Dear colleague,

For a donor pair in silicon under tensile (001) strain, I derive below that the exchange energy takes the form

$$J(\mathbf R)=J_{\rm env}(\mathbf R)\cos^2(k_0Z)$$

in the limit where the donor ground state is confined to the two $z$ valleys and the two envelopes overlap weakly. Here $\mathbf R=(X,Y,Z)$ joins the donors, $z$ is the [001] direction, $k_0$ is the distance of a valley from the zone centre, and $J_{\rm env}$ is built from the envelopes without any valley phase. I then bound the departure from this form at finite strain and overlap, and apply it to a model of your implanted pair with its depth straggle of 3 nm.

## Premises

I define $J=E_T-E_S$, the triplet energy minus the singlet energy, so that positive $J$ means a singlet ground state. The donors sit at $\mathbf R_A$ and $\mathbf R_B$, with $\mathbf R=\mathbf R_B-\mathbf R_A$ and $R=|\mathbf R|$. The following five premises define the model and the range of the result.

**1. Crystal.** The host has the diamond lattice and six conduction valleys $\mu=\pm x,\pm y,\pm z$, at wave vectors $\mathbf k_\mu$ of common length $k_0$ along the cubic axes. Its (001) atomic planes are $d=a/4$ apart, where $a$ is the lattice period along $z$ in the strained film. The strain is uniform and the donors are substitutional. Interfaces, applied fields and spin–orbit coupling are left out.

**2. Bloch functions.** The function $\phi_\mu(\mathbf r)$ at the bottom of valley $\mu$ has unit mean square. I choose the phases so that $\phi_{-\mu}=\phi_\mu^*$ and all six functions have the same real value at one atomic site, the origin. Their values at a donor site obey $\phi_\mu(\mathbf R_A)=e^{i\mathbf k_\mu\cdot\mathbf R_A}\phi_\mu(0)$. For sites on the sublattice of the origin this is Bloch's theorem, and I adopt it for the other sublattice as part of the model.

**3. Envelope.** Every valley carries the same real, even, normalised envelope $F(\mathbf r)$. Strain and the short-range part of the donor potential change the valley amplitudes without reshaping $F$. I write $F_A=F(\mathbf r-\mathbf R_A)$, and likewise $F_B$.

**4. Slow variation.** In integrals over envelopes and Coulomb potentials I replace $\phi_\mu^*\phi_\nu$ by its spatial mean, $\delta_{\mu\nu}$. This discards the Fourier components at nonzero wave vectors $\mathbf k_\nu-\mathbf k_\mu+\mathbf G$, with $\mathbf G$ a reciprocal lattice vector. The replacement is not made for the short-range potential.

**5. Two electrons.** I use the Heitler–London states, with one electron in the ground orbital of each donor, and treat that orbital as an eigenstate of the single-donor Hamiltonian. Excited and doubly occupied configurations are left out. An electron interacts with the other electron and with the other donor through the screened Coulomb energy $v(r)=e^2/(4\pi\varepsilon_0\kappa r)$, where $\kappa$ is the static dielectric constant.

## Strain lowers the two z valleys

Let the film be stretched by $\epsilon_{xx}=\epsilon_{yy}=\epsilon>0$, without shear, and let it be free of stress along $z$. Hooke's law for a cubic crystal gives

$$\sigma_{zz}=C_{11}\epsilon_{zz}+2C_{12}\epsilon=0,\qquad \epsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,\epsilon .$$

In linear deformation-potential theory a valley on axis $i$ shifts by $\Xi_d(\epsilon_{xx}+\epsilon_{yy}+\epsilon_{zz})+\Xi_u\epsilon_{ii}$, and I take $\Xi_u>0$. The first term is common to all valleys and drops out of their differences. The four in-plane valleys therefore lie above the two $z$ valleys by

$$\delta=\Xi_u(\epsilon_{xx}-\epsilon_{zz})=\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)\epsilon . \tag{1}$$

## The donor ground state

I expand the orbital of donor $A$ as

$$\psi_A(\mathbf r)=F_A\sum_\mu\alpha_\mu\,e^{-i\mathbf k_\mu\cdot\mathbf R_A}\,\phi_\mu(\mathbf r),\qquad \sum_\mu|\alpha_\mu|^2=1 . \tag{2}$$

By premise 2, the explicit phase factors bring the six basis functions into phase at the donor. In this basis I can therefore give the short-range potential the same matrix at every site, so that the amplitudes $\alpha_\mu$ are the same for both donors. I take its elements to be $-\Delta_1$ between perpendicular valleys and $-\Delta_2$ between opposite valleys, with $\Delta_1$ and $\Delta_2$ positive. Apart from a common constant, the diagonal elements are $\delta$ for the in-plane valleys and zero for the $z$ valleys.

To diagonalise this six-by-six matrix, form the even and odd combinations of the two valleys on each axis. In an odd combination the couplings $-\Delta_1$ to any perpendicular valley cancel. The three odd combinations are thus eigenstates, with energy $\Delta_2$ for the $z$ axis and $\delta+\Delta_2$ for each of the other two.

Call the normalised even combinations $|x\rangle$, $|y\rangle$ and $|z\rangle$. Their diagonal energies are $\delta-\Delta_2$, $\delta-\Delta_2$ and $-\Delta_2$. Any two of them are coupled by four elements $-\Delta_1$ with a normalisation factor $1/2$, that is, by $-2\Delta_1$. The difference $(|x\rangle-|y\rangle)/\sqrt2$ decouples from $|z\rangle$ and has energy $\delta-\Delta_2+2\Delta_1$. What remains is the pair $|z\rangle$ and $|p\rangle=(|x\rangle+|y\rangle)/\sqrt2$, with the matrix

$$\begin{pmatrix}-\Delta_2&-2\sqrt2\,\Delta_1\\-2\sqrt2\,\Delta_1&-\Delta_2+D\end{pmatrix},\qquad D=\delta-2\Delta_1 .$$

The state $\cos\theta\,|z\rangle+\sin\theta\,|p\rangle$ has the energy

$$-\Delta_2+\frac D2-\frac D2\cos2\theta-2\sqrt2\,\Delta_1\sin2\theta .$$

This is lowest when $(\cos2\theta,\sin2\theta)$ points along $(D,\,4\sqrt2\,\Delta_1)$, where it equals

$$\lambda=-\Delta_2+\frac D2-\frac12\sqrt{D^2+32\Delta_1^2}. \tag{3}$$

The square root exceeds $|D|$, so $\lambda<-\Delta_2$. The four decoupled states lie above $-\Delta_2$ for $\delta\ge0$, and (3) is therefore the nondegenerate ground level. Its distance from the odd $z$ state, $\Delta_2-\lambda$, exceeds $2\Delta_2$ however large the strain becomes.

The total weight of the four in-plane valleys in the ground state is $\eta=\sin^2\theta=(1-\cos2\theta)/2$, or

$$\eta=\frac12\left[1-\frac{\delta-2\Delta_1}{\sqrt{(\delta-2\Delta_1)^2+32\Delta_1^2}}\right]. \tag{4}$$

The amplitudes are real and equal for opposite valleys, with

$$\alpha_{\pm z}^2=\frac{1-\eta}{2},\qquad \alpha_{\pm x}^2=\alpha_{\pm y}^2=\frac{\eta}{4}. \tag{5}$$

Without strain, (4) gives $\eta=2/3$, and each valley has weight $1/6$. For $\delta\gg\Delta_1$, expanding the square root gives $\eta\simeq8\Delta_1^2/\delta^2$. The two-valley ground state is thus the limit $\delta/\Delta_1\to\infty$, and I keep $\eta$ finite until that limit is needed.

## The overlap density

Because $\phi_{-\mu}=\phi_\mu^*$ and $\alpha_{-\mu}=\alpha_\mu$, the orbitals (2) are real. Their product is

$$\psi_A\psi_B=F_AF_B\sum_{\mu,\nu}\alpha_\mu\alpha_\nu\,e^{i\mathbf k_\mu\cdot\mathbf R_A-i\mathbf k_\nu\cdot\mathbf R_B}\,\phi_\mu^*\phi_\nu .$$

Premise 4 keeps the terms with $\mu=\nu$. In $\psi_A^2$ and $\psi_B^2$ the phases then cancel, whereas in $\psi_A\psi_B$ they leave a factor that does not depend on $\mathbf r$:

$$\psi_A^2\to F_A^2,\qquad \psi_B^2\to F_B^2,\qquad \psi_A\psi_B\to g\,F_AF_B,\qquad g=\sum_\mu\alpha_\mu^2\,e^{-i\mathbf k_\mu\cdot\mathbf R}. \tag{6}$$

Inserting (5) and pairing opposite valleys gives

$$g(\mathbf R)=(1-\eta)\cos k_0Z+\frac\eta2\,\bigl(\cos k_0X+\cos k_0Y\bigr). \tag{7}$$

As a weighted mean of cosines, $g$ satisfies $|g|\le1$. The overlap of the two orbitals is $S=gs$, where $s=\int F_AF_B\,d^3r$ is the overlap of the envelopes.

## The singlet–triplet splitting

Let $h_A$ and $h_B$ be the single-donor Hamiltonians, each with ground energy $E_0$. The two-electron Hamiltonian is $H=h_A(1)+h_B(2)+W$, where

$$W=v(|\mathbf r_1-\mathbf r_2|)-v(|\mathbf r_1-\mathbf R_B|)-v(|\mathbf r_2-\mathbf R_A|)+v(R).$$

By premise 5, $H$ acts on the product $\psi_A(1)\psi_B(2)$ as $2E_0+W$. The singlet and triplet have the spatial wave functions

$$\Psi_\pm=\psi_A(1)\psi_B(2)\pm\psi_B(1)\psi_A(2),$$

with the upper sign for the singlet, and their squared norms are $2(1\pm S^2)$. Define the direct and exchange integrals

$$Q=\iint\psi_A^2(1)\,W\,\psi_B^2(2)\,d^3r_1\,d^3r_2,$$

$$K=\iint\psi_A(1)\psi_B(1)\,W\,\psi_A(2)\psi_B(2)\,d^3r_1\,d^3r_2 .$$

Since $H$ is symmetric under exchange of the electrons, the two direct terms in $\langle\Psi_\pm|H|\Psi_\pm\rangle$ are equal, and so are the two cross terms. Their sum is $2[2E_0(1\pm S^2)+Q\pm K]$. Dividing by the squared norms gives

$$E_S=2E_0+\frac{Q+K}{1+S^2},\qquad E_T=2E_0+\frac{Q-K}{1-S^2}.$$

Over a common denominator the difference is

$$J=\frac{(Q-K)(1+S^2)-(Q+K)(1-S^2)}{1-S^4}=\frac{2(S^2Q-K)}{1-S^4}. \tag{8}$$

Now apply (6). The integral $Q$ contains the densities $F_A^2$ and $F_B^2$ and carries no valley factor. The integral $K$ contains the overlap density once for each electron, so $K=g^2K_0$, where $K_0$ is the same integral with $F_A$ and $F_B$ in place of the orbitals. Since $S^2=g^2s^2$, both terms in the numerator of (8) carry the same factor $g^2$:

$$J=J_{\rm env}\,\frac{g^2}{1-s^4g^4},\qquad J_{\rm env}=2\,(s^2Q-K_0). \tag{9}$$

None of $s$, $Q$ and $K_0$ contains $k_0$. All the valley interference in $J$ enters through $g$.

## The two-valley limit

For $\eta\to0$, equation (7) reduces to $g=\cos k_0Z$. The denominator in (9) differs from unity by at most $s^4$, and for $s^4\ll1$ we obtain the result

$$\boxed{\,J(\mathbf R)=J_{\rm env}(\mathbf R)\cos^2(k_0Z)\,} \tag{10}$$

I have not used any particular shape of $F$, and the in-plane valleys have dropped out. The two $z$ valleys are related by time reversal and share one effective-mass tensor, so (10) also holds for their common envelope when it is anisotropic.

For two donors in the same (001) plane, $Z=0$ and $g=1$ for every $X$ and $Y$. Equation (9) then gives $J=J_{\rm env}/(1-s^4)$, the exchange of a crystal with a single valley. The in-plane oscillation is absent, even at finite overlap, because both occupied wave vectors are perpendicular to $\mathbf R$ and give no phase difference between the donors.

For donors $n$ atomic planes apart, $Z=nd$ and the exchange is multiplied by $\cos^2(nk_0d)$. The planes sample a function of period $\pi/k_0$ that swings between zero and one. Strain has raised the coefficient of $\cos k_0Z$ in (7) from $1/3$ to $1$, so vertical misplacement still modulates $J$.

## What remains at finite strain

For a coplanar pair, (7) becomes $g=1-\eta+\frac\eta2(\cos k_0X+\cos k_0Y)$, which ranges from $1-2\eta$ to $1$. Without strain the lower end is $-1/3$, so $g$, and with it $J$, passes through zero as a function of the in-plane offset. These zeros disappear when $\eta<1/2$, which by (4) means $\delta>2\Delta_1$. In that case

$$(1-2\eta)^2\le g^2\le1\qquad(Z=0). \tag{11}$$

The depth of the remaining ripple is $4\eta(1-\eta)$, which falls as $32\Delta_1^2/\delta^2$ at large strain.

For general $Z$, equation (7) gives $|g-\cos k_0Z|\le2\eta$. Since also $|g+\cos k_0Z|\le2$, the squares differ by at most $4\eta$. The denominator of (9) changes $g^2$ by at most $s^4/(1-s^4)$. Adding the two contributions bounds the error of (10) within the model:

$$\left|\frac{J}{J_{\rm env}}-\cos^2k_0Z\right|\le4\eta+\frac{s^4}{1-s^4}. \tag{12}$$

## Averaging over the depth straggle

Take the two depths to be independent Gaussian variables with the same mean and with standard deviation $\sigma$, the straggle. Their difference $Z$ then has zero mean and variance $2\sigma^2$. I sample this Gaussian on the atomic planes, giving $Z=nd$ the probability

$$p_n=\frac{e^{-n^2d^2/4\sigma^2}}{\sum_m e^{-m^2d^2/4\sigma^2}}, \tag{13}$$

where $n$ and $m$ run over all integers. For any wave number $q$, Poisson's summation formula gives

$$\sum_n e^{-n^2d^2/4\sigma^2}\cos(qnd)=\frac{2\sqrt\pi\,\sigma}{d}\sum_m e^{-\sigma^2(q-2\pi m/d)^2}. \tag{14}$$

Setting $q=0$ shows that for $\sigma\gg d$ the probability of a coplanar pair is $p_0=d/(2\sqrt\pi\,\sigma)$. Equation (14) also shows that the average $\langle\cos qZ\rangle$ is exponentially small when the distance from $q$ to the nearest multiple of $2\pi/d$ is large compared with $1/\sigma$. Suppose that this holds for $q=2k_0$ and $q=4k_0$. In the identities

$$\cos^2k_0Z=\tfrac12+\tfrac12\cos2k_0Z,\qquad \cos^4k_0Z=\tfrac38+\tfrac12\cos2k_0Z+\tfrac18\cos4k_0Z,$$

the oscillating terms then average away, leaving

$$\langle\cos^2k_0Z\rangle=\tfrac12,\qquad \langle\cos^4k_0Z\rangle-\langle\cos^2k_0Z\rangle^2=\tfrac18 . \tag{15}$$

In the two-valley limit the valley factor $g^2$ equals $\cos^2k_0Z$, so its relative spread, meaning its standard deviation divided by its mean, is $1/\sqrt2$. It does not contain $\sigma$, so reducing your straggle leaves it unchanged for as long as these conditions hold.

For comparison, take the unstrained crystal with the three phases $k_0X$, $k_0Y$ and $k_0Z$ independent and uniformly distributed. There $g$ is one third of the sum of three cosines, so $\langle g^2\rangle=\frac19\cdot\frac32=\frac16$ and $\langle g^4\rangle=\frac1{81}\left(3\cdot\frac38+18\cdot\frac14\right)=\frac5{72}$. The relative spread of $g^2$ is $\sqrt{3/2}$. For such randomly placed pairs, going from zero strain to the two-valley limit $\eta\to0$ triples the mean valley factor and reduces its relative spread by a factor $\sqrt3$.

## Numerical illustration: an implanted pair

For the envelope I assume the hydrogenic form $F=e^{-r/a_B}/\sqrt{\pi a_B^3}$, the ground state in the potential $-v(r)$ for an isotropic mass $4\pi\varepsilon_0\kappa\hbar^2/(e^2a_B)$. With $\rho=R/a_B$ and $E_c=v(a_B)$, the integrals in (9) are the standard Heitler–London integrals:

$$s=e^{-\rho}\left(1+\rho+\frac{\rho^2}{3}\right),\qquad \frac{Q}{E_c}=e^{-2\rho}\left(\frac1\rho+\frac58-\frac{3\rho}{4}-\frac{\rho^2}{6}\right),$$

$$\frac{K_0}{E_c}=\frac{s^2}{\rho}-2s\,e^{-\rho}(1+\rho)+I_x .$$

The three terms of $K_0$ come from the repulsion of the donors, the two electron–donor attractions and the repulsion of the electrons. The last is Sugiura's integral,

$$I_x=\frac{e^{-2\rho}}{5}\left(\frac{25}{8}-\frac{23\rho}{4}-3\rho^2-\frac{\rho^3}{3}\right)+\frac{6}{5\rho}\Bigl[s^2(\gamma+\ln\rho)+\bar s^2\,{\rm Ei}(-4\rho)-2s\bar s\,{\rm Ei}(-2\rho)\Bigr],$$

where $\bar s=e^{\rho}(1-\rho+\rho^2/3)$, $\gamma$ is Euler's constant and ${\rm Ei}(-u)=-\int_u^\infty e^{-t}\,dt/t$.

I use the compiled silicon values $\kappa$ = 11.7 (Ioffe Institute, 300 K), $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018), without adjustment for temperature or strain. The following are assumed parameters, so the results belong to the model:

- lattice period $a$ = 0.54 nm, and $k_0$ equal to 0.85 times $2\pi/a$;
- deformation potential $\Xi_u$ = 9 eV and strain $\epsilon$ = 0.5 %;
- valley couplings $\Delta_1$ = 2 meV and $\Delta_2$ = 1.5 meV;
- envelope radius $a_B$ = 2 nm.

The straggle is $\sigma$ = 3 nm. I hold the in-plane distance at $L$ = 12 nm for every plane, so that $R=\sqrt{L^2+Z^2}$.

Equation (1) gives $\delta$ = 79.7 meV. By (3) the odd $z$ state lies 3.42 meV above the ground state, and by (4) the in-plane valleys keep a weight $\eta$ = 0.55 %. For a coplanar pair, $s$ = 0.0471 and the envelope exchange is $J_0\equiv J_{\rm env}(L)$ = 0.0554 meV. By (11), the valley factor of this pair stays between 0.978 and 1 in every in-plane direction. The bound (12) is 0.022, and it covers all $Z$ because $s$ decreases with distance. I use (10) from here on.

The planes are $d$ = 0.135 nm apart, and the period of the valley factor is $\pi/k_0$ = 0.318 nm. Vertical offsets change the exchange as follows.

| $n$ | $Z$ (nm) | $J_{\rm env}/J_0$ | $\cos^2k_0Z$ | $J/J_0$ |
|---|---|---|---|---|
| 0 | 0 | 1 | 1 | 1 |
| 1 | 0.135 | 0.999 | 0.054 | 0.054 |
| 2 | 0.270 | 0.998 | 0.794 | 0.792 |
| 3 | 0.405 | 0.994 | 0.422 | 0.419 |
| 4 | 0.540 | 0.990 | 0.345 | 0.342 |
| 31 | 4.185 | 0.559 | 0.727 | 0.406 |
| 32 | 4.320 | 0.539 | 0.095 | 0.051 |

An offset of one plane lowers $J$ by a factor of 18, while it changes the envelope part by less than one percent. The last two rows lie on either side of the root-mean-square offset, $\sqrt2\,\sigma$ = 4.24 nm.

The figure compares the exchange (10) on successive atomic planes, shown as points, with its envelope part $J_{\rm env}$, both in units of $J_0$ and for $L$ = 12 nm and $a_B$ = 2 nm. The envelope part falls smoothly to 0.54 times $J_0$ at the last plane shown, whereas $J$ jumps between nearly zero and nearly the full envelope value within a few planes. The points scatter about the lower curve, $J_{\rm env}/2$, which corresponds to the mean valley factor in (15).

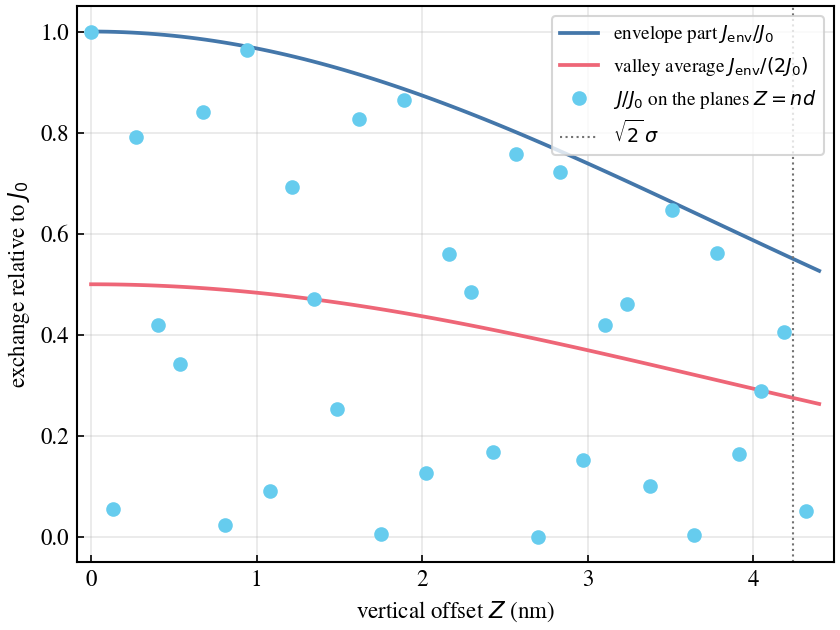

In (14), the smallest values of $\sigma^2(q-2\pi m/d)^2$ are 3520 for $q=2k_0$ and 439 for $q=4k_0$, so (15) applies. The valley factor has a relative spread of 0.71, larger than the 0.43 obtained by integrating the envelope part alone over the Gaussian distribution of $Z$. The envelope part varies slowly from plane to plane, so the averages of (10) with the weights (13) factorise into $\langle J\rangle=\frac12\langle J_{\rm env}\rangle$ and $\langle J^2\rangle=\frac38\langle J_{\rm env}^2\rangle$. These give a mean exchange of 0.34 times $J_0$, with a relative spread of 0.88.

In this model, then, the strain confines the in-plane ripple of a coplanar pair to 2.2 %, but the straggle leaves just 1.3 % of your pairs coplanar. 